Segregation fraction of dilute indium in AlAs from two-layer exchange

Premises and conventions

I count group-III sites alone. The As sublattice takes no part in the balance, and every layer has the same number of group-III sites. I begin inside the AlAs barrier, at a surface layer whose sites hold Al apart from a small indium fraction. The growth flux brings Al and no indium.

1. Growth proceeds by a regular train of monolayer steps. A step covers a given patch of surface with fresh Al, and the next step reaches the same patch a time τ later. This τ is the monolayer time, so the growth rate is 1/τ monolayers per unit time.

2. Between two steps, indium moves by exchange between the surface layer and the layer directly beneath it. Deeper layers are frozen, and no indium desorbs or moves between patches.

3. A vertical pair with In below and Al above exchanges at the rate P1. A pair with Al below and In above exchanges back at the rate P2. Occupations in the two layers are uncorrelated, so the probability of a pair is the product of the two site fractions.

4. P1 and P2 are positive and constant during one interval τ.

I write s(t) for the indium fraction in the surface layer and b(t) for that in the layer beneath, with t = 0 at the passage of the step. The segregation fraction R is the share of the indium in the just-covered layer that sits in the new surface layer at t = τ.

The exchange equation

Upward exchange needs In below and Al above, with probability b(1 − s). Downward exchange needs In above and Al below, with probability s(1 − b). Hence

ds/dt = P1 b(1 − s) − P2 s(1 − b),
db/dt = −ds/dt.

The sum s + b is therefore conserved. If the covered layer held the fraction c, the initial values are s(0) = 0 and b(0) = c, and b = c − s at later times. Setting ds/dt = 0 gives the stationary relation

s(1 − b)/[b(1 − s)] = P1/P2 = K,

so K is the equilibrium constant of the exchange. K > 1 means that indium prefers the surface.

Expanding the products and collecting the bilinear terms, I get

ds/dt = P1 b − P2 s − (P1 − P2) b s
      = P1 c − λs − (P1 − P2) s(c − s),   λ = P1 + P2.

The last term is quadratic in indium fractions, while the first two are linear.

The dilute solution

To first order in c I drop the quadratic term:

ds/dt + λs = P1 c.

Multiplying by exp(λt) turns the left side into a total derivative,

d/dt [s exp(λt)] = P1 c exp(λt).

Integration from 0 to τ with s(0) = 0 gives

s(τ) exp(λτ) = (P1 c/λ)[exp(λτ) − 1],

and therefore

R = s(τ)/c = [P1/(P1 + P2)] {1 − exp[−(P1 + P2)τ]}.

Dividing numerator and denominator of the prefactor by P2 brings in K:

R = [K/(1 + K)] {1 − exp[−(P1 + P2)τ]}.

The first factor, which I call Req = K/(1 + K), is the share at the surface after complete equilibration of the two layers. The second factor is the degree to which equilibration has advanced when the next step buries the surface. Its rate is the sum P1 + P2, because upward and downward exchange both relax the difference from equilibrium.

How much the dropped term can change

I take P1 > P2 and call the solution of the full equation s and the dilute solution s_d. The full solution stays between 0 and c: at s = 0 its rate is P1 c(1 − 0) > 0, and at s = c it is −P2 c < 0. The difference δ = s_d − s starts at zero and obeys

dδ/dt = −λδ + (P1 − P2) s(c − s).

The source lies between 0 and (P1 − P2)c²/4, since s(c − s) is largest at s = c/2. Integrating with the same factor exp(λt) gives

0 ≤ δ(τ) ≤ [(P1 − P2)c²/(4λ)][1 − exp(−λτ)].

I divide by s_d(τ) = (P1 c/λ)[1 − exp(−λτ)]:

0 ≤ δ(τ)/s_d(τ) ≤ (1 − 1/K) c/4.

So the dilute formula overestimates the transfer, by a relative amount that vanishes at least linearly with c. The bound contains neither τ nor the absolute size of the rates.

For a direct comparison I also solve the full equation. With

B = P1 + P2 + (P1 − P2)c,
D² = B² − 4P1(P1 − P2)c = (P1 + P2)² − (P1 − P2)² c(2 − c),

it reads ds/dt = P1 c − Bs + (P1 − P2)s². For 0 ≤ c ≤ 1 the factor c(2 − c) is at most 1, so D² ≥ 4P1P2 > 0 and D can be taken positive. I try

s(t) = 2P1 c θ/(D + Bθ),   θ = tanh(Dt/2).

Since dθ/dt = (D/2)(1 − θ²), the left side is

ds/dt = P1 c D²(1 − θ²)/(D + Bθ)².

On the right side I use the common denominator (D + Bθ)². Its numerator is

P1 c[(D + Bθ)² − 2Bθ(D + Bθ) + 4P1(P1 − P2)cθ²]
= P1 c{D² − [B² − 4P1(P1 − P2)c]θ²}
= P1 c D²(1 − θ²).

The two sides agree, and s(0) = 0, so this is the required solution. The transferred fraction without the dilute approximation is

R_full = 2P1 tanh(Dτ/2)/[D + B tanh(Dτ/2)].

For c → 0 both B and D tend to λ. The identity 2 tanh(x)/(1 + tanh(x)) = 1 − exp(−2x), with x = λτ/2, then returns the dilute R.

From one interval to an indium profile

Let the starting surface layer, number 0, hold the indium fraction s₀. The first AlAs layer takes up R s₀ and leaves (1 − R)s₀ behind. When the second layer arrives, layer 0 becomes the third layer from the top and freezes by premise 2. The dilute equation is linear, so the same R applies to each later interval:

surface fraction after N layers: s_N = R^N s₀,
fraction frozen into layer n: x_n = (1 − R)R^n s₀.

The frozen layers 0 to N − 1 together hold (1 − R^N)s₀. Adding the surface content R^N s₀ recovers s₀, so the indium balance closes. For continued AlAs growth the mean upward displacement, in layers, is

Σ n(1 − R)R^n = R/(1 − R),   n = 0, 1, 2, …

The surface fraction falls by a factor e over −1/ln R layers.

Growth rate

At fixed temperature,

dR/dτ = P1 exp(−λτ) > 0,

so faster growth, meaning smaller τ, lowers R. With u = λτ, the inequalities exp(−u) ≥ 1 − u and exp(u) ≥ 1 + u give

u/(1 + u) ≤ 1 − exp(−u) ≤ u.

Multiplication by Req, with Req u = P1τ, yields

P1τ/(1 + u) ≤ R ≤ P1τ.

For u → 0 this squeezes R onto P1τ. That is the kinetic limit: an indium atom has to climb once within τ, and return jumps enter at higher order. For u → ∞ the exponential vanishes and R → Req, the equilibrium limit. At every u both quantities are upper bounds: R ≤ P1τ and R < Req.

Halving τ lowers R by less than a factor of two. This follows from

1 − exp(−u) = [1 − exp(−u/2)][1 + exp(−u/2)] < 2[1 − exp(−u/2)].

Temperature

I now add a fifth premise: both rates are activated with a common, temperature-independent prefactor ν,

P1 = ν exp(−E1/k_BT),   P2 = ν exp(−E2/k_BT),   0 < E1 < E2,

and τ is held fixed. With Es = E2 − E1,

K = exp(Es/k_BT) > 1.

On heating, P1 and P2 rise, so u rises. At the same time K falls, so Req falls. As T → 0, u → 0 and R/(P1τ) → 1: the cold side is kinetically limited. On the hot side R/Req = 1 − exp(−u), so R is equilibrium limited once u is well above 1. This requires ντ to be large, because u tends to 2ντ at infinite temperature.

The two trends compete, and I locate the turning point with β = 1/(k_BT). The rate-weighted barrier is

Ē = (P1E1 + P2E2)/(P1 + P2) = E1 + Es/(1 + K),

so d ln λ/dβ = −Ē and du/dβ = −uĒ. Differentiating

ln R = ln P1 − ln λ + ln[1 − exp(−u)]

term by term gives

d ln R/dβ = −E1 + Ē − Ē u/[exp(u) − 1]
          = Es/(1 + K) − Ē u/[exp(u) − 1].

Setting this to zero and multiplying through by (1 + K) gives the condition for the largest segregation fraction:

u/[exp(u) − 1] = Es/[Es + (1 + K)E1].

The reciprocal of the left side is [exp(u) − 1]/u = 1 + u/2 + u²/6 + …, which increases with u. The left side therefore falls on heating, starting from 1. The right side rises from 0 towards Es/(Es + 2E1), because K falls towards 1. The curves cross once if the left side ends below the right. Since exp(u) − 1 > u²/2, the left side is below 2/u, and its hot end is below 1/(ντ). A sufficient condition is thus

1/(ντ) < Es/(Es + 2E1).

Below the crossing d ln R/dβ is negative and R rises with temperature. Above it R falls with temperature, following the decline of Req.

Illustration: indium carried through an AlAs cascade barrier

I take T = 850 K, a monolayer time τ = 1 s, and a starting surface indium fraction s₀ = 0.02 within the barrier. A further 8 AlAs layers follow. For the exchange I use an assumed prefactor ν = 10¹³ s⁻¹ and assumed barriers E1 = 2.2 eV and E2 = 2.4 eV. The results below are those of this model system.

The rates are

P1 = 0.903 s⁻¹,
P2 = 0.0589 s⁻¹,

which give K = 15.3, u = (P1 + P2)τ = 0.962 and Req = 0.939. The segregation fraction is

R = 0.939 × [1 − exp(−0.962)] = 0.580.

The full exchange equation with c = s₀ gives R_full = 0.5779, against 0.5802 from the dilute formula. The relative difference is 0.0039, inside the derived bound of 0.0047.

The surface fraction decays by a factor e over 1.84 layers, and the mean upward displacement is 1.38 layers. After the 8 layers the share R^N = 0.0128 of the starting indium is still on the surface, a site fraction of 2.57 × 10⁻⁴. The rest is frozen into the barrier.

If I halve the monolayer time at the same temperature, R drops to 0.359. The share still riding on the surface after 8 layers becomes 2.73 × 10⁻⁴. The change in R is compounded at every layer, so the transmitted share falls by a factor of 47.0.

The same formulas at other temperatures, with τ = 1 s unchanged, give:

T (K) | P1τ | u | Req | R
750 | 0.0165 | 0.0172 | 0.957 | 0.0163
850 | 0.903 | 0.962 | 0.939 | 0.580
950 | 21.3 | 23.2 | 0.920 | 0.920
1050 | 276 | 306 | 0.901 | 0.901

In the first row R follows P1τ; in the last two it follows Req. The condition u = 1 is met at 851 K. The sufficient condition for a single maximum is satisfied, and solving the maximum condition gives T = 910 K, where R = 0.927. The chosen growth temperature lies below this maximum, so in this model a modest cooling at fixed τ lowers R, as does faster growth at fixed temperature.

The plot below shows R against temperature together with the smaller of its two upper bounds, P1τ and Req, for τ = 1 s, ν = 10¹³ s⁻¹, E1 = 2.2 eV and E2 = 2.4 eV. R follows the kinetic bound on the cold side and the equilibrium bound on the hot side, and it falls clearly below both around the kink where they cross. Its maximum lies on the hot side of this kink, and the decline beyond it is much gentler than the rise before it.

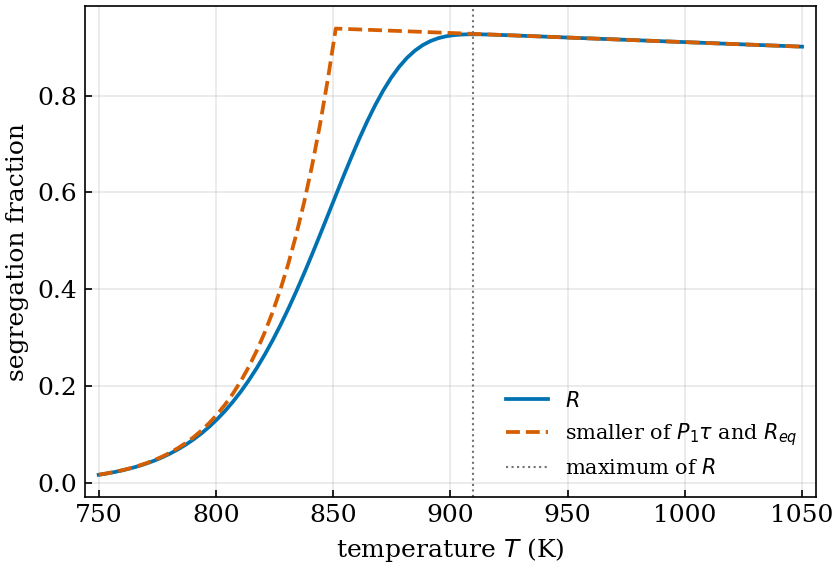

